# Kapit–Mueller band at flux 1/4: what moves when one condition changes

## Question

Hard-core rubidium-87 bosons live on a square lattice with flux $\phi=1/4$ per plaquette, in units of the flux quantum. The hops form an exactly flat lowest band. Four changes are made, one at a time:

1. the flux is raised to $1/3$ and the hops are retuned;
2. all hops beyond nearest neighbours are removed;
3. the hard core is softened to a finite on-site repulsion $U$;
4. one site is shifted in energy by $V$.

In which direction do the energies move, and how far?

**Model.** The lattice constant is 1, and site $j$ has the complex coordinate $z_j=x_j+iy_j$. With $G(z)=(-1)^{x+y+xy}$ and $0<\phi<1$,

$$H=\sum_{j\ne k}J_{jk}\,a_j^\dagger a_k,\qquad J_{jk}=t\,G(z_k-z_j)\,e^{-\frac{\pi}{2}(1-\phi)|z_k-z_j|^2}\,e^{i\pi\phi\,\mathrm{Im}(z_j\bar z_k)} .$$

The phase collected counterclockwise round a plaquette is $2\pi\phi$. The energy scale is an assumed $t/h=$ 100 Hz. Bose statistics is the one property of the atoms that enters.

## The result to be used

**Sum rule.** For every complex $c$,

$$\sum_z G(z)\,e^{-\pi|z|^2/2}\,e^{cz}=0 .$$

Proof. $G=+1$ if $x$ and $y$ are both even, and $G=-1$ otherwise. The sum is therefore twice the sum over even–even sites minus the sum over all sites, both without $G$. Let $B(c)=\sum_m e^{-2(\pi m-c)m}$, an even function.

- Even–even sites give $B(c)B(ic)$.
- Poisson summation gives $\sum_x e^{-\pi x^2/2+cx}=\sqrt2\,e^{c^2/2\pi}B(ic)$. The $y$ sum follows from $c\to ic$ and equals $\sqrt2\,e^{-c^2/2\pi}B(c)$. All sites together give $2B(c)B(ic)$.

The difference $2BB-2BB$ vanishes. ∎

Derivatives with respect to $c$ extend the rule to $e^{cz}$ times any polynomial. It also holds for entire $F$ with $|F|\le Ce^{\pi\beta|z|^2/2}$, $\beta<1$: Cauchy's estimates then make the double sum over sites and powers absolutely convergent.

**Factorisation.** Write $H=t(K-1)$ in the one-particle space, so that $K$ includes the term $j=k$. Modulo 2, the exponents of $G$ obey

$$G(z_k-z_j)=G(z_j)G(z_k)\,e^{-i\pi\,\mathrm{Im}(z_j\bar z_k)} .$$

Hence

$$K_{jk}=G(z_j)G(z_k)\,e^{-\frac{\pi}{2}(1-\phi)(|z_j|^2+|z_k|^2)}\,e^{\pi(1-\phi)\bar z_jz_k}.$$

Two consequences:

- Expanding the last exponential in powers of $\bar z_jz_k$ turns $\langle c|K|c\rangle$ into a sum of squared moduli. So $K\ge0$, and no one-particle energy lies below $-t$.
- Let $K$ act on a lattice-sampled lowest-Landau-level function $\psi(z)=f(z)e^{-\pi\phi|z|^2/2}$, $f$ a polynomial. The Gaussians combine to $e^{-\pi|z_k|^2/2}$, the remaining factor is entire in $z_k$, and the sum rule gives $K\psi=0$.

Therefore $H\psi=-t\psi$, at the bottom of the spectrum.

**Counting.** Take a torus of $N_s$ sites, with even sides that are multiples of the denominator of $\phi$. A nonzero Landau-level function has $\phi N_s<N_s$ zeros, so it cannot vanish on all sites. The $\phi N_s$ sampled functions stay independent. Up to the signs $G$, $K$ is the overlap matrix of $N_s$ coherent states, one centred on each site, from a Landau level of flux $1-\phi$. A function of that level orthogonal to all of them vanishes on all sites. A nonzero one has $(1-\phi)N_s<N_s$ zeros, so it cannot do this. The coherent states therefore span the level, and the rank of $K$ is the level's dimension $(1-\phi)N_s$. This leaves $\phi N_s$ states with $K\psi=0$, which the sampled functions span: the flat band holds exactly $\phi$ states per site.

**Bosons.** The Laughlin function

$$\Psi=\prod_{i<j}(z_i-z_j)^2\prod_i e^{-\pi\phi|z_i|^2/2}$$

lies in the flat band in each coordinate and vanishes when two bosons share a site. It has energy $-Nt$ for hard-core bosons and for any $U\ge0$. Since $K\ge0$, no state lies lower: $\Psi$ is a ground state.

## Change 1: flux from 1/4 to 1/3, hops retuned

**Reasoning.** The derivation holds for each $0<\phi<1$, so the flat level stays at $-t$: shift zero. The band takes a larger share of the states. $H$ has no on-site term, so its trace is zero, and the upper states must move up to balance the heavier flat band.

**Calculation.** Let $\bar E$ be the mean energy of the upper states. Then

$$-\phi t+(1-\phi)\bar E=0\;\Rightarrow\;\bar E+t=\frac{t}{1-\phi}.$$

The mean separation grows from $4t/3$ to $3t/2$, that is from 133 Hz to 150 Hz. This is a mean, not the smallest gap.

For $N$ bosons the Laughlin function contains powers of each $z_i$ from 0 to $2(N-1)$, which is filling $1/2$ at large $N$. The density $\phi/2$ rises from $1/8$ to $1/6$ per site. Retuning multiplies the nearest-neighbour amplitude by $e^{\frac{\pi}{2}(1/3-1/4)}=$ 1.14.

## Change 2: nearest-neighbour hops alone

**Reasoning.** Take $\psi=e^{-\pi\phi|z|^2/2}$ and evaluate $(H\psi)(0)/\psi(0)$. Hop and wavefunction together give $G(z)e^{-\pi|z|^2/2}$, independent of $\phi$. The shells contribute:

| $\lvert z\rvert^2$ | sites | sign | contribution$/t$ |
|---|---|---|---|
| 1 | 4 | − | −0.832 |
| 2 | 4 | − | −0.173 |
| 4 | 4 | + | 0.00747 |
| 5 | 8 | − | −0.00311 |

The full sum is $-1$. With the first shell alone, the estimate is −0.832 $t$: the band moves **up**, by about 0.168 $t$. The cancellation that made the level flat is gone, so a width is expected too.

**Calculation.** Let $J=te^{-3\pi/8}$ be the size of the remaining hop and $E=\varepsilon J$. In Landau gauge the four-site Bloch determinant gives

$$\varepsilon^4-8\varepsilon^2+4=2(\cos4k_x+\cos4k_y).$$

With $s=\cos4k_x+\cos4k_y$ and $-2\le s\le 2$, the lowest band is $\varepsilon=-\sqrt{4+\sqrt{2(6+s)}}$. Its edges are

$$\varepsilon=-2\sqrt2\quad\text{and}\quad\varepsilon=-\sqrt{4+2\sqrt2},$$

which are the energies −0.871 $t$ and −0.804 $t$. The estimate lies between them, and the whole band lies above $-t$.

The width is 0.0663 $t$, or 6.63 Hz. The next band starts at $\varepsilon=-\sqrt{4-2\sqrt2}$, which leaves a gap of 0.471 $t$, equal to 7.11 widths.

Compared with the flat level of the full hops, the lowest band for nearest-neighbour hops alone lies higher at every momentum and is slightly curved. The bands are drawn along $k_x=k_y$ at $\phi=1/4$, a line on which $s$ runs through its whole range. The lowest band peaks at $k_x=k_y=\pi/4$, where the next band has its minimum, so the two come closest there.

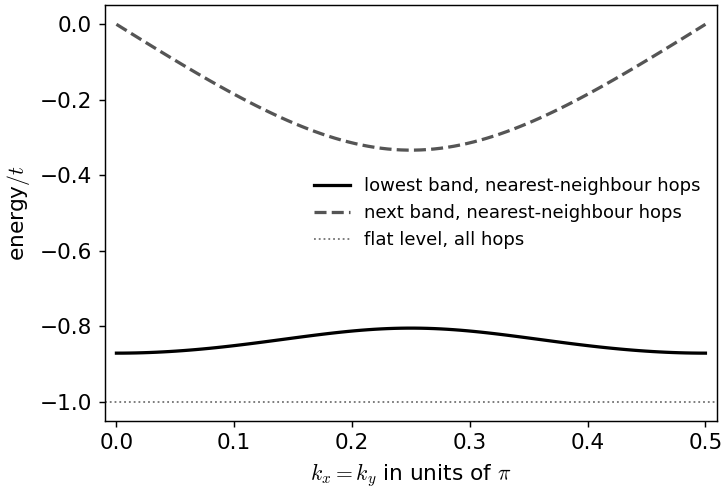

## Change 3: hard core softened to finite $U$

The interaction is now $\frac U2\sum_j n_j(n_j-1)$, with an assumed $U/h=$ 1000 Hz.

**Reasoning.** $\Psi$ has no doubly occupied site, so there is nothing for $U$ to act on. The shift of the Laughlin energy is zero, to all orders in $U$. A state without these zeros pays. For two bosons in the orbital $\psi=e^{-\pi\phi|z|^2/2}$, replacing lattice sums by integrals gives a cost of $U\phi/2=U/8$.

**Calculation.** The expectation value of the interaction in this two-boson state is

$$\Delta E=U\,\frac{\sum_z e^{-2\pi\phi|z|^2}}{\left(\sum_z e^{-\pi\phi|z|^2}\right)^2}=U\times\text{ 0.1259}.$$

In frequency units this is 126 Hz, against 0 for the two-boson Laughlin state. Both states have hopping energy $-t$ per boson.

## Change 4: one site shifted by $V$

The assumed size is $|V|/h=$ 10 Hz.

**Reasoning.** Band functions that vanish at the shifted site do not feel it. This is one linear condition, so one state leaves the flat level and all others stay. Magnetic translations make all sites equivalent, so the band projector $P$ has equal diagonal elements. Its trace is $\phi N_s$, so $P_{jj}=\phi$. Within the band the departing state moves by

$$\delta E=\phi V=V/4,$$

up for $V>0$ and down for $V<0$.

The variational principle fixes the sign of the correction. The flat-band space is a trial space, so the true level lies at or below $-t+\phi V$ for either sign of $V$. A raised site moves the level by at most $\phi V$; a lowered site moves it by at least $\phi|V|$.

**Calculation.** Take a torus of four by four sites with four flux quanta. The gauge change $\psi\to e^{i\pi\phi xy}\psi$ turns the hopping phase into $-\pi\phi(x_j+x_k)(y_k-y_j)$, and hops are summed over periodic images. Diagonalisation gives four states at $-t$ for $V=0$. For $V\neq0$ three remain there, and the fourth moves:

| site | $\phi V/h$ (Hz) | full shift$/h$ (Hz) |
|---|---|---|
| raised | 2.50 | 2.36 |
| lowered | −2.50 | −2.66 |

**Many bosons.** If the raised site sits at $w$, the function $\prod_i(z_i-w)\,\Psi$ vanishes there and stays in the flat band. Its energy is still $-Nt$. Since $V>0$ cannot lower any energy below $-Nt$, it is a ground state: the bosons avoid the site with a quasihole, at zero energy cost in the infinite plane.

## Summary

| change | flat level | other effect |
|---|---|---|
| $\phi:1/4\to1/3$, retuned | 0 | mean separation up by $t/6$ |
| nearest-neighbour hops alone | up | width 0.0663 $t$ |
| hard core $\to$ finite $U$ | 0 | Laughlin energy unchanged |
| one site raised | 0 for all states but one | one state up by at most $V/4$ |
| one site lowered | 0 for all states but one | one state down by at least $\lvert V\rvert/4$ |